# Helicon eigenmodes of a uniform cylinder

## Statement

**Conventions.** The static field is $\mathbf B_0=B_0\hat{\mathbf z}$ with $B_0>0$. Wave fields are the real parts of amplitudes that depend on $r$, times $e^{i(m\theta+k_zz-\omega t)}$, with integer $m$ and $\omega,k_z>0$. The elementary charge is $e>0$, and SI units are used. A prime on a Bessel function means the derivative with respect to its argument.

**Premises.** Plasma of uniform electron density $n$ fills $r<R$ and meets a perfectly conducting wall at $r=R$. The wave is linear. The electrons carry the wave current and are cold, collisionless and without inertia. Ion current and displacement current are left out. Modes with $k_\perp>0$ are considered.

**Result.** The total wave number $k>0$ satisfies

$$
k\,k_z=\frac{e\mu_0n\omega}{B_0},\qquad k^2=k_z^2+k_\perp^2, \tag{1}
$$

and the wall selects $k_\perp$ through

$$
m\,k\,J_m(k_\perp R)+k_z\,k_\perp R\,J_m'(k_\perp R)=0. \tag{2}
$$

For $m=0$, $J_0'=-J_1$ reduces (2) to $J_1(k_\perp R)=0$. The lowest mode then has $k_\perp R=$ 3.832, whatever the value of $k_z$. For $m\neq0$ the root depends on $k_zR$ and on the sign of $m$.

The plot below shows the lowest positive root $k_\perp R$ of (2) against $k_zR$ for $m=+1$, $0$ and $-1$. The three curves start together at 3.83 for $k_zR\to0$. As $k_zR$ grows, the root for $m=+1$ falls and the root for $m=-1$ rises, while that for $m=0$ stays fixed.

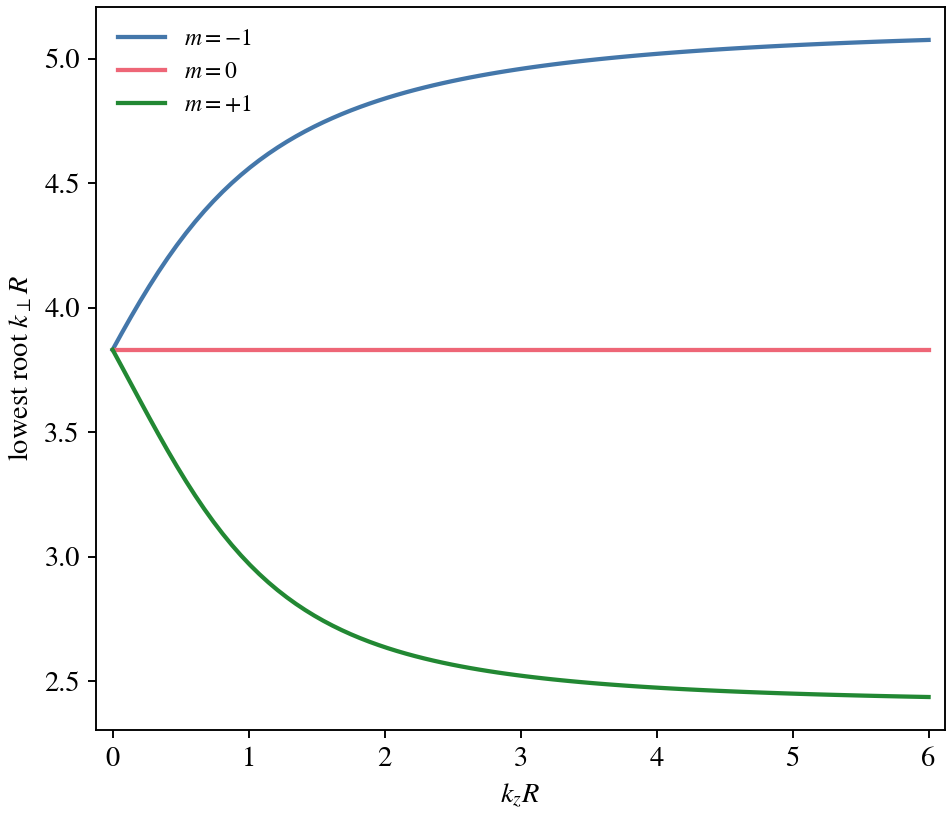

## Values for a 13.56 MHz source

Take an argon discharge with frequency 13.56 MHz, radius 5 cm and static field 0.01 T. The axial wavelength $2\pi/k_z$ is assumed to be 20 cm, so $k_z=$ 31.4 $\mathrm{m^{-1}}$. Equation (2) gives $k_\perp R$, and (1) then gives the density at which the mode fits:

$$
n=\frac{B_0k_z}{e\mu_0\omega}\sqrt{k_z^2+k_\perp^2}.
$$

| $m$ | $k_\perp R$ | $k$ ($\mathrm{m^{-1}}$) | $n$ ($\mathrm{cm^{-3}}$) |
|---|---|---|---|
| $+1$ | 2.74 | 63.1 | 1.16 × 10¹² |
| $0$ | 3.83 | 82.8 | 1.52 × 10¹² |
| $-1$ | 4.75 | 100 | 1.83 × 10¹² |

The roots for $m=\pm1$ can be bracketed. For $m=+1$ the left side of (2) is positive at the first positive zero of $J_1'$, 1.84, and negative at the first positive zero of $J_1$, 3.83. A root lies between them. For $m=-1$, $J_{-1}=-J_1$ turns (2) into

$$
kJ_1(k_\perp R)-k_zk_\perp R\,J_1'(k_\perp R)=0.
$$

Its left side is positive at the first positive zero of $J_1$ and negative at the second positive zero of $J_1'$, 5.33. The tabulated root lies in that interval. At the same $k_z$, the larger $k_\perp$ requires the larger density.

For $m=0$ the relation can also be solved for the wavelength. With $\kappa=e\mu_0n\omega/B_0$, squaring (1) gives $k_z^4+k_\perp^2k_z^2-\kappa^2=0$, whose positive root is

$$
k_z^2=\tfrac12\left(\sqrt{k_\perp^4+4\kappa^2}-k_\perp^2\right).
$$

An assumed density of 10¹² $\mathrm{cm^{-3}}$ gives an axial wavelength of 29.2 cm for the lowest $m=0$ mode.

## First proof: the magnetic field as an eigenfield of the curl

**Field equation.** Without inertia, the linearised electron force balance is $\mathbf E+\mathbf v\times\mathbf B_0=0$. Since $\mathbf J=-en\mathbf v$,

$$
\mathbf E=\frac{\mathbf J\times\mathbf B_0}{en}. \tag{3}
$$

Ampère's law, $\nabla\times\mathbf B=\mu_0\mathbf J$, implies $\nabla\cdot\mathbf J=0$. For uniform $\mathbf B_0$ this gives

$$
\nabla\times(\mathbf J\times\mathbf B_0)=(\mathbf B_0\cdot\nabla)\mathbf J-\mathbf B_0(\nabla\cdot\mathbf J)=ik_zB_0\mathbf J.
$$

Faraday's law, $\nabla\times\mathbf E=i\omega\mathbf B$, therefore becomes $\omega\mathbf B=k_zB_0\mathbf J/(en)$. Ampère's law then reads

$$
\nabla\times\mathbf B=k\mathbf B,\qquad k=\frac{e\mu_0n\omega}{B_0k_z}. \tag{4}
$$

This is the first part of (1).

**Axial component.** A second curl, with $\nabla\cdot\mathbf B=0$, gives $\nabla^2\mathbf B=-k^2\mathbf B$. Its $z$ component is

$$
\frac1r\frac{d}{dr}\left(r\frac{dB_z}{dr}\right)+\left(k_\perp^2-\frac{m^2}{r^2}\right)B_z=0,\qquad k_\perp^2=k^2-k_z^2.
$$

The solution bounded on the axis is $B_z=A\,J_m(k_\perp r)$.

**Transverse components.** The $r$ and $\theta$ components of (4) are

$$
\frac{im}{r}B_z-ik_zB_\theta=kB_r,\qquad ik_zB_r-\frac{dB_z}{dr}=kB_\theta .
$$

Solving this linear pair gives

$$
B_r=\frac{i}{k_\perp^2}\left(\frac{mk}{r}B_z+k_z\frac{dB_z}{dr}\right),\qquad
B_\theta=-\frac1{k_\perp^2}\left(\frac{mk_z}{r}B_z+k\frac{dB_z}{dr}\right). \tag{5}
$$

The remaining $z$ component of (4) is satisfied too. Inserting (5), the terms in $k_z$ cancel and

$$
\frac1r\frac{d(rB_\theta)}{dr}-\frac{im}{r}B_r
=-\frac{k}{k_\perp^2}\left[\frac1r\frac{d}{dr}\left(r\frac{dB_z}{dr}\right)-\frac{m^2}{r^2}B_z\right]=kB_z .
$$

If $A=0$, all three components vanish, so a mode requires $A\neq0$.

**Wall.** The tangential electric field vanishes at a perfect conductor. The radial part of Faraday's law is

$$
i\omega B_r=\frac{im}{r}E_z-ik_zE_\theta,
$$

so $B_r(R)=0$. With (5) and $dB_z/dr=Ak_\perp J_m'(k_\perp r)$,

$$
B_r(R)=\frac{iA}{k_\perp^2R}\left[mkJ_m(k_\perp R)+k_zk_\perp R\,J_m'(k_\perp R)\right]=0 ,
$$

which is (2).

Conversely, let (2) hold and define $\mathbf E$ by (3). Then $E_z=0$, and $E_\theta=-B_0J_r/(en)$ is proportional to $B_r$, so it vanishes at $R$. The field satisfies every wall condition. $\blacksquare$

## Second proof: the electric field in circular components

**Field equation.** Massless cold electrons have no axial electric field, $E_z=0$, and drift across $\mathbf B_0$ with velocity $\mathbf E\times\hat{\mathbf z}/B_0$. The transverse current is thus

$$
\mathbf J_\perp=\frac{en}{B_0}\,\hat{\mathbf z}\times\mathbf E .
$$

Insert it into the transverse part of $\nabla\times\nabla\times\mathbf E=i\omega\mu_0\mathbf J$. With $\kappa=e\mu_0n\omega/B_0$,

$$
\nabla_\perp(\nabla_\perp\cdot\mathbf E)-\nabla_\perp^2\mathbf E+k_z^2\mathbf E=i\kappa\,\hat{\mathbf z}\times\mathbf E. \tag{6}
$$

The axial part determines $J_z$ and places no further condition on $\mathbf E$.

**Circular components.** Define $E_\pm=E_x\pm iE_y$ and $D_\pm=\partial_x\pm i\partial_y$. Then

$$
D_+D_-=\nabla_\perp^2,\qquad
\nabla_\perp\cdot\mathbf E=\tfrac12(D_-E_++D_+E_-),\qquad
(\hat{\mathbf z}\times\mathbf E)_\pm=\pm iE_\pm .
$$

Equation (6) becomes the pair

$$
\begin{aligned}
\left(k_z^2+\kappa-\tfrac12\nabla_\perp^2\right)E_+&=-\tfrac12D_+^2E_-,\\
\left(k_z^2-\kappa-\tfrac12\nabla_\perp^2\right)E_-&=-\tfrac12D_-^2E_+ .
\end{aligned} \tag{7}
$$

**Dispersion relation.** Apply the operator on the left of the second line to the first line. The operators commute, so the second line removes $E_-$:

$$
\left(k_z^2-\kappa-\tfrac12\nabla_\perp^2\right)\left(k_z^2+\kappa-\tfrac12\nabla_\perp^2\right)E_+=\tfrac14\nabla_\perp^4E_+ .
$$

The fourth-order terms cancel and leave

$$
\nabla_\perp^2E_+=-k_\perp^2E_+,\qquad k_\perp^2=\frac{\kappa^2}{k_z^2}-k_z^2 .
$$

The same elimination gives this equation for $E_-$. With $k^2=k_z^2+k_\perp^2$ and $k>0$, it follows that $kk_z=\kappa$, which is (1).

**Amplitudes.** In polar components $E_\pm=e^{\pm i\theta}(E_r\pm iE_\theta)$. The angular factor of $E_\pm$ is therefore $e^{i(m\pm1)\theta}$, and the solutions bounded on the axis are

$$
E_\pm=c_\pm J_{m\pm1}(k_\perp r)\,e^{i(m\pm1)\theta},
$$

with the common factor $e^{i(k_zz-\omega t)}$ omitted. Since $D_\pm=e^{\pm i\theta}(\partial_r\pm ir^{-1}\partial_\theta)$, the Bessel recurrences give

$$
D_\pm\left[J_\nu(k_\perp r)e^{i\nu\theta}\right]=\mp k_\perp J_{\nu\pm1}(k_\perp r)e^{i(\nu\pm1)\theta}.
$$

Two applications of $D_+$ to $E_-$ yield $k_\perp^2c_-J_{m+1}(k_\perp r)e^{i(m+1)\theta}$. The first line of (7) then reads

$$
\left(k_z^2+kk_z+\tfrac12k_\perp^2\right)c_+=-\tfrac12k_\perp^2c_- .
$$

The bracket equals $\tfrac12(k+k_z)^2$, and $k_\perp^2=(k-k_z)(k+k_z)$. Hence

$$
c_+=C(k-k_z),\qquad c_-=-C(k+k_z).
$$

These amplitudes also satisfy the second line of (7), where the corresponding bracket is $\tfrac12(k-k_z)^2$.

**Wall.** With the factor $e^{im\theta}$ omitted, the azimuthal field follows from

$$
2iE_\theta=c_+J_{m+1}-c_-J_{m-1}
=C\left[(k-k_z)J_{m+1}+(k+k_z)J_{m-1}\right].
$$

Let $x=k_\perp r$. The identities $J_{m-1}+J_{m+1}=2mJ_m/x$ and $J_{m-1}-J_{m+1}=2J_m'$ turn this into

$$
iE_\theta=\frac{C}{x}\left[mkJ_m(x)+k_zx\,J_m'(x)\right].
$$

At $r=R$ a conductor requires $E_\theta=0$. A nonzero mode has $C\neq0$, so (2) follows. $\blacksquare$

## What each route assumes

Both routes use the stated premises, a uniform medium and fields bounded on the axis. The ion mass does not enter, because the ion current is left out.

**The first route** uses the force balance in the volume through its curl. An isotropic pressure perturbation $p_1$ would add $-\nabla p_1/(en)$ to (3). For uniform $n$ this term has zero curl and leaves (4) unchanged. If the total tangential electric field still vanishes at the wall, $B_r(R)=0$ also remains, and (1) and (2) follow as necessary conditions. The route requires $\mathbf B$ to be twice differentiable.

**The second route** uses the force balance itself, component by component. It needs $E_z=0$ throughout the plasma and a transverse current given by the $\mathbf E\times\mathbf B_0$ drift, so the cold-electron premise enters directly. Its elimination requires $\mathbf E$ to be four times differentiable. The wall condition is imposed on $E_\theta$, without using the magnetic field.